## Which molar mass gives the growth per cycle and chain tilt of an MLD film?

**Question.** I am modelling two films grown by molecular layer deposition (MLD). Both use ethylenediamine as the second precursor. The first precursor is 1,4-phenylene diisocyanate for a polyurea film and terephthaloyl dichloride for a polyamide film.

For both films I assume that each cycle fixes $\sigma$ = 3 repeat units per nm² of film surface, and that the film density is $\rho$ = 1.3 g/cm³. The chains are taken as straight, with assumed repeat lengths $L$ = 1.3 nm for the polyurea and $L$ = 1.1 nm for the polyamide.

I want the growth per cycle (GPC) and the tilt $\theta$ of the chains from the surface normal. May I add the molar masses of the two precursors to get the mass of a repeat unit?

---

**Answer.** For the polyurea, yes. For the polyamide, no: two molecules of HCl leave for each repeat unit, and their mass has to be subtracted. The polyamide shows what happens if it isn't.

The premises are these. Each precursor molecule binds by one end in its own dose and by the other end in the next dose. Every chain reaches the surface and gains one repeat unit per cycle. By-products leave the film completely, and $\rho$ is the density of the finished film. The atomic masses used, in u, are H 1.008, C 12.011, N 14.007, O 15.999, Cl 35.45 and Br 79.904.

### A wrong attempt for the polyamide

> **This attempt is wrong. It reaches a wrong GPC and a wrong tilt.**
>
> **(W1)** Each repeat unit takes up one molecule of terephthaloyl dichloride, $\mathrm{C_8H_4Cl_2O_2}$, and one of ethylenediamine, $\mathrm{C_2H_8N_2}$.
>
> **(W2)** The molar mass of the repeat unit is therefore the sum
> $$M = M_\text{dichloride} + M_\text{diamine},$$
> which is 203.02 + 60.10 = 263.12 g/mol.
>
> **(W3)** The growth per cycle is
> $$\text{GPC} = \frac{\sigma M}{\rho N_A},$$
> which gives 1.01 nm.
>
> **(W4)** From $\cos\theta = \text{GPC}/L$ = 0.917, the chains tilt by 23.6° from the normal.

### The symptom

The cosine in W4 is below 1, so the answer passes that check. A change of leaving group exposes it.

Replace the dichloride by the dibromide, $\mathrm{C_8H_4Br_2O_2}$. HBr now leaves instead of HCl, and the balanced reaction yields the same repeat unit. With $\sigma$, $\rho$ and $L$ held fixed, the film is the same, so its GPC and tilt must be the same.

The recipe of the attempt disagrees. It now adds the mass of two bromine atoms where it had added that of two chlorine atoms, and gives a GPC of 1.35 nm. The cosine becomes 1.23, which exceeds 1 and belongs to no real angle. A halogen that is absent from the film has changed the film's thickness.

### The faulty line

The fault is in **W2**. W1 counts the molecules taken up correctly, but W2 treats everything taken up as if it stayed. The overall reaction per repeat unit is

$$\mathrm{C_8H_4Cl_2O_2 + C_2H_8N_2 \longrightarrow C_{10}H_{10}N_2O_2 + 2\,HCl}.$$

The repeat unit is $\mathrm{[-CO{-}C_6H_4{-}CO{-}NH{-}C_2H_4{-}NH-]}$, and it contains no chlorine. The formulas in W3 and W4 are sound under the stated premises; they receive the wrong $M$.

### The mended derivation

**Mass of the repeat unit.** Let $\nu$ molecules of a by-product X leave per repeat unit. Conservation of mass gives

$$M = M_A + M_B - \nu M_X ,$$

where $A$ and $B$ are the free precursors. For the polyamide $\nu = 2$ and X is HCl, so $M$ = 263.12 − 2 × 36.46 = 190.20 g/mol.

The two HCl molecules leave in different doses:

- In the dichloride dose, a surface amine loses H and the incoming molecule loses Cl. The film gains 166.56 g per mole of repeat units.
- In the diamine dose, the acid chloride left at the surface loses Cl and the incoming amine loses H. The film gains 23.64 g per mole of repeat units.

These gains add up to $M$.

**Growth per cycle.** On an area $S$, one cycle fixes $\sigma S$ repeat units with total mass $\sigma S M/N_A$. The added film has volume $S\cdot\text{GPC}$ and mass $\rho S\cdot\text{GPC}$. Equating the masses and dividing by $\rho S$,

$$\boxed{\text{GPC} = \frac{\sigma M}{\rho N_A}}$$

For the polyamide this is 0.729 nm.

**Tilt.** Let all chains share one tilt $\theta$. Since each chain gains one repeat unit per cycle, $\sigma$ is also the number of chains per area of film surface. Put them on a square array of spacing $s = \sigma^{-1/2}$. One repeat unit then occupies a cell with edges

$$(s,0,0),\qquad (0,s,0),\qquad (L\sin\theta,\,0,\,L\cos\theta).$$

The volume of the cell is the determinant of these vectors, $s^2L\cos\theta = L\cos\theta/\sigma$. It must equal the volume per repeat unit, $M/(\rho N_A)$. Hence

$$\boxed{\cos\theta = \frac{\sigma M}{\rho N_A L} = \frac{\text{GPC}}{L}}$$

The square array is a convenience: any array with base area $1/\sigma$ per chain has the same cell volume, base times height. For the polyamide $\cos\theta$ = 0.663, so $\theta$ = 48.5°.

**What the packing says.** Define the cross-section of a chain perpendicular to its own axis as $a = M/(\rho N_A L)$. Then

$$\cos\theta = \sigma a .$$

At fixed $a$, more chains per area stand more upright. They are vertical at $\sigma = 1/a$, and a larger $\sigma$ contradicts the assumed density and repeat length. For the polyamide $a$ = 0.221 nm², and the limit is 4.53 chains per nm².

**If the tilts differ.** Let each repeat unit be straight, with its own tilt between 0 and 90°, and let the mean height of the chain ends rise with the film surface. One cycle then raises the surface by the mean projection of the new units, so

$$\text{GPC} = L\,\langle\cos\theta\rangle .$$

The GPC thus fixes the mean cosine. Because the cosine is concave between 0 and 90°, Jensen's inequality gives

$$\langle\theta\rangle \le \arccos\frac{\text{GPC}}{L},$$

with equality when all tilts are equal. As an example, assume that half of the polyamide units tilt by 30°. The GPC stays the same if the other half tilt by 62.7°. The mean tilt is then 46.3°, below the 48.5° of equal tilts.

### Size of the error

Dividing the wrong GPC by the right one cancels $\sigma$, $\rho$ and $N_A$:

$$\frac{\text{GPC}_\text{wrong}}{\text{GPC}} = \frac{M_A+M_B}{M} = 1+\frac{\nu M_X}{M}.$$

The cosine is multiplied by the same factor, since $L$ is unchanged.

**Polyurea from phenylene diisocyanate and ethylenediamine.** The reaction is an addition: the N–H bond of the amine adds across the C=N bond of the isocyanate. Per repeat unit,

$$\mathrm{C_8H_4N_2O_2 + C_2H_8N_2 \longrightarrow C_{10}H_{12}N_4O_2}.$$

Nothing leaves, so $\nu = 0$ and the error is zero. The sum of the precursor masses, 220.23 g/mol, is the mass of the repeat unit.

**Polyamide from terephthaloyl dichloride and ethylenediamine.** Here $\nu = 2$. The GPC comes out too large by 38.3 %, and the tilt too small by 24.9°.

| Quantity | Polyurea | Polyamide, right | Polyamide, wrong |
|---|---:|---:|---:|
| By-products per repeat unit | 0 | 2 HCl | 2 HCl, not subtracted |
| $M$ (g/mol) | 220.23 | 190.20 | 263.12 |
| GPC (nm) | 0.844 | 0.729 | 1.01 |
| $\cos\theta$ | 0.649 | 0.663 | 0.917 |
| $\theta$ (degrees) | 49.5 | 48.5 | 23.6 |

The GPC and tilt values are those of the model with the assumed $\sigma$, $\rho$ and $L$. The percentage error in GPC depends on the molar masses alone.

### When the cosine check catches the slip

The wrong cosine exceeds 1 when

$$\sigma > \frac{\rho N_A L}{M_A+M_B}.$$

For the polyamide this threshold is 3.27 repeat units per nm². The assumed 3 per nm² lies below it, which is why W4 returned an angle. A real angle therefore does not prove that $M$ is right.

At which areal densities does the cosine check expose the wrong mass of the polyamide? The plot shows the calculated $\cos\theta$ against $\sigma$ for the right and the wrong $M$, with $\rho$ = 1.3 g/cm³ and $L$ = 1.1 nm held fixed. The wrong line crosses 1 at 3.27 per nm² and the right one only at 4.53 per nm², so the check singles out the wrong mass between these two densities, while at the assumed $\sigma$ both lines are still below 1.

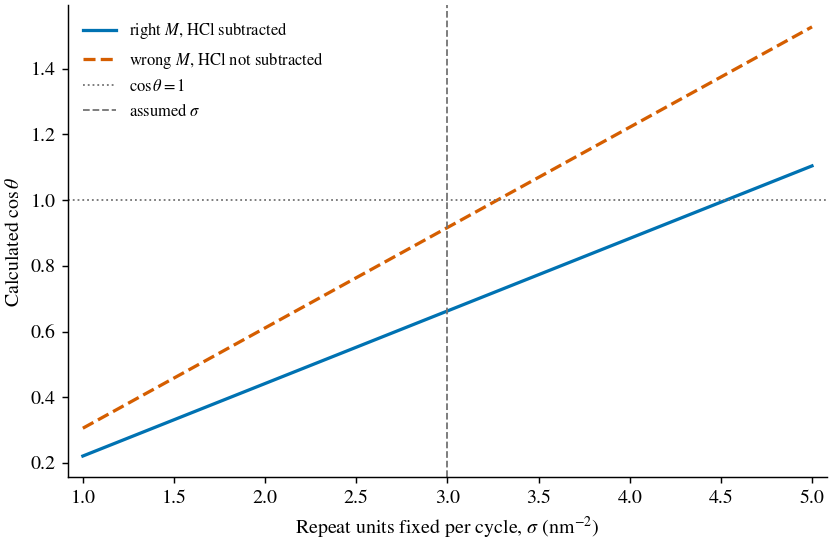

### If you start from a mass gain

Suppose $\sigma$ is not given, and you know the mass gain per area and cycle, $\Delta m$, instead. Then

$$\text{GPC} = \frac{\Delta m}{\rho},\qquad \sigma = \frac{N_A\,\Delta m}{M}.$$

The GPC no longer needs $M$, but the areal density does. For the polyamide model, using the free-precursor mass would turn the true 3 repeat units per nm² into 2.17 per nm². Putting that value and the same wrong mass back into $\sigma M/(\rho N_A)$ returns the right GPC, because the two errors cancel. A correct thickness obtained this way does not vouch for the areal density.

The mass gains of the two doses can also be compared. Under the stated premises, with HCl subtracted, the ratio of the mass gain in the dichloride dose to that in the diamine dose is 7.05. With the free-precursor masses it would be 3.38. This ratio contains neither $\sigma$ nor $\rho$ nor $L$.